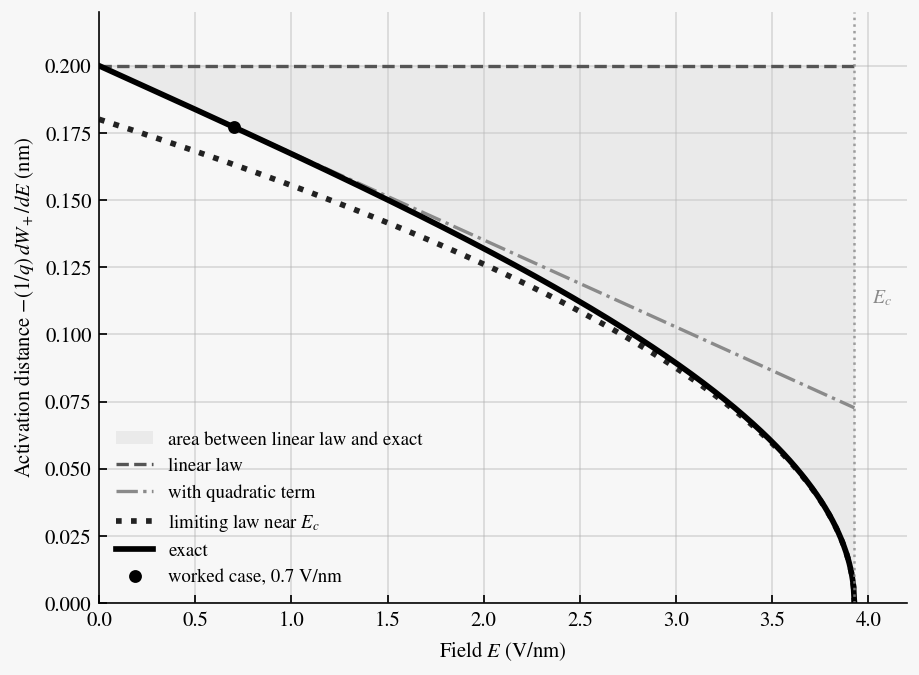

When a curve shows a derivative, read it twice: its height is a rate, and the area under it between two points is the change in the quantity itself. Here an ion of charge $q=2e$ hops through a cosine potential tilted by a field $E$. The values are round model values, not measurements. $W_+$ is the forward barrier, 1.0 eV without field.

**1. Height.** The solid curve gives the distance from well to saddle. It falls because the field pushes the well forward and the saddle back, so each further bit of field does less work on the ion's way up.

**2. Price one grid cell.** A cell measures 0.5 V/nm by 0.025 nm, or 0.0125 V. For a doubly charged ion, that is 0.025 eV of barrier removed. Count the cells under the whole solid curve, joining up the cut ones: you should recover the full 1.0 eV, since the barrier vanishes at $E_c$.

**3. Split the area at the dot.** The area to its left is barrier already lost; the area to its right, up to $E_c$, is barrier still standing. The left part is nearly a trapezoid. Average the solid curve's heights at the axis and at the dot, then multiply by 0.7 V/nm and by 2: about 0.26 eV is gone, leaving 0.74 eV.

**4. Price the grey wedge.** The linear law keeps the distance fixed, so the grey area is the lowering it overcounts. Up to the dot this is a thin triangle worth only 0.016 eV. But rates depend on $e^{-W_+/kT}$, and at room temperature $kT\approx0.026$ eV: that sliver roughly halves the hopping rate.

**5. Read the steep end.** Near $E_c$ the solid curve joins the dotted square-root law, whose area is two thirds of its enclosing rectangle. Read the height at 3.5 V/nm; the remaining width is 0.43 V/nm. Then

$$W_+\approx 2\times\tfrac23\times\text{height}\times0.43,$$

in eV, gives about 0.03 eV. The saddle is still a visible distance from the well, yet the barrier is barely above $kT$, so the picture of separate hops has already failed.